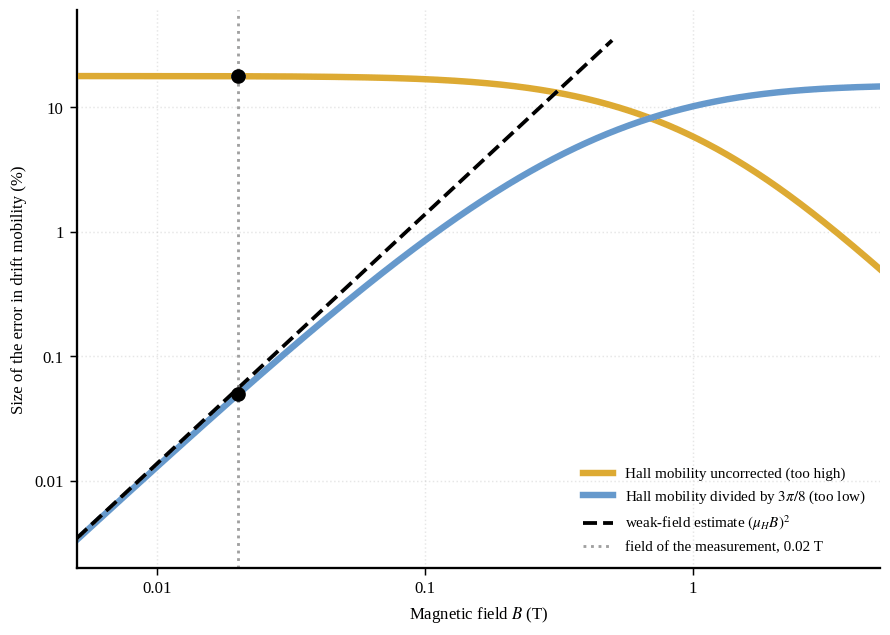

**1. At the field of the measurement, which matters more: the Hall factor or the finite field?**

The curves are calculated for a model n-type silicon film at 100 K, with spherical conduction valleys, nondegenerate electrons and elastic acoustic-phonon scattering. The Hall mobility is $\mu_H=|R_H|\sigma$, where $R_H$ is the Hall coefficient and $\sigma$ the zero-field conductivity. Its ratio to the drift mobility is the Hall factor $r_H$, which tends to $3\pi/8\approx1.178$ at weak field.

The upper dot is the error made by ignoring this factor. The lower dot is what remains after dividing by its weak-field value. They lie about two and a half decades apart, a ratio of roughly $10^{2.5}\approx300$. At 0.02 T the Hall factor is therefore the large effect, and its dependence on field is negligible.

**2. How far can the field be raised if the corrected mobility must stay within 1%?**

Follow the 1% gridline to the blue curve: the limit lies just to the right of 0.1 T. The dashed estimate reaches 1% slightly earlier, near 0.085 T, so it errs on the safe side.

That earlier crossing also gives the mobility. There $(\mu_HB)^2=0.01$, hence $\mu_HB=0.1$ and

$$\mu_H\approx\frac{0.1}{0.085\ \mathrm{T}}\approx1.2\ \mathrm{m^2/Vs},$$

or about 12,000 cm²/Vs. The field scale is thus set by the mobility: with the same scattering law but a tenfold lower mobility, both curves would move one decade to the right.

**3. Above which field is it better not to correct at all, and what fixes the error there?**

The changeover is where yellow and blue cross; read its field from the horizontal axis. Its height follows without knowing the mobility. One result is too high and the other too low by the same fraction $\epsilon$, so

$$r_H=1+\epsilon=r_0(1-\epsilon),\qquad \epsilon=\frac{r_0-1}{r_0+1},$$

with $r_0=3\pi/8$. This gives $\epsilon=0.178/2.178\approx8.2\%$.

To the right of the crossing, the weak-field correction does more harm than good. As $r_H$ approaches 1, the blue curve levels off towards $1-1/r_0\approx15\%$, while the yellow one keeps falling. The calculation is classical, however, and at 5 T the cyclotron quantum is already about $0.21\,kT$, so the far right shows the classical trend rather than a precise prediction.

**4. Does the lower dot tell you how accurately $3\pi/8$ corrects a real silicon film?**

No. It measures only the field error within the spherical model. Silicon's valleys are ellipsoids, and their anisotropy lowers the weak-field Hall factor. With acoustic scattering alone and an isotropic relaxation time, typical silicon masses give about 1.026. Dividing by $3\pi/8$ would then leave

$$\frac{1.026}{1.178}\approx0.87,$$

a drift mobility 13% too low.

To put this on the figure's scale, find where the blue curve reaches 13%: near 2 T. Using the wrong valley shape at 0.02 T costs as much as using the weak-field factor in the spherical film at a field a hundred times higher. Lowering the magnet current cannot remove that error. Other scattering matters too: adding donors and intervalley phonons brings the estimated factor to about 0.95 at 100 K and light doping. For real silicon, the band structure and scattering model deserve attention long before the residual field error does.

**5. Why does the blue curve already sit visibly below the dashed line at 0.02 T, where $\mu_HB$ is only 0.023?**

Reversing the field leaves $r_H$ unchanged, so one would normally expect the first correction to the $B^2$ law to be of order $B^4$. The relative gap between dashed and blue would then shrink as $B^2$. Test this at two fields. At 0.1 T the dashed line reads about 1.4% and the blue curve about 0.9%, a gap of roughly 36% of the dashed value. A field five times smaller should cut it 25-fold, to between 1 and 2%, too little to see here. Yet the lower dot lies clearly below the dashed line, by about a tenth of its value.

The cause is the slow electrons. For this acoustic scattering the relaxation time is $\tau\propto E^{-1/2}$, with $E$ the kinetic energy. However weak the field, electrons of sufficiently low energy complete much of a cyclotron orbit between collisions. An expansion in powers of $B^2$ fails for them: the average of $\tau^6$, needed for the $B^4$ term, diverges at low energy. A cubic term appears instead:

$$\frac{r_H(B)}{r_0}\simeq1-u^2+\frac{16}{\pi}u^3,\qquad u=\mu_H|B|,$$

where $\mu_H$ is the weak-field value. The relative gap is now linear in field, $16u/\pi$, or 12% at 0.02 T, close to what is drawn. At 0.1 T the same formula gives 60%, well above the gap read there, so higher terms already matter.

The cubic term relies on $\tau$ growing without limit as $E\to0$. A process that caps it would restore the even series at sufficiently weak field. For the mobility itself, the distinction is minute: a tenth of an error that is already below 0.1%.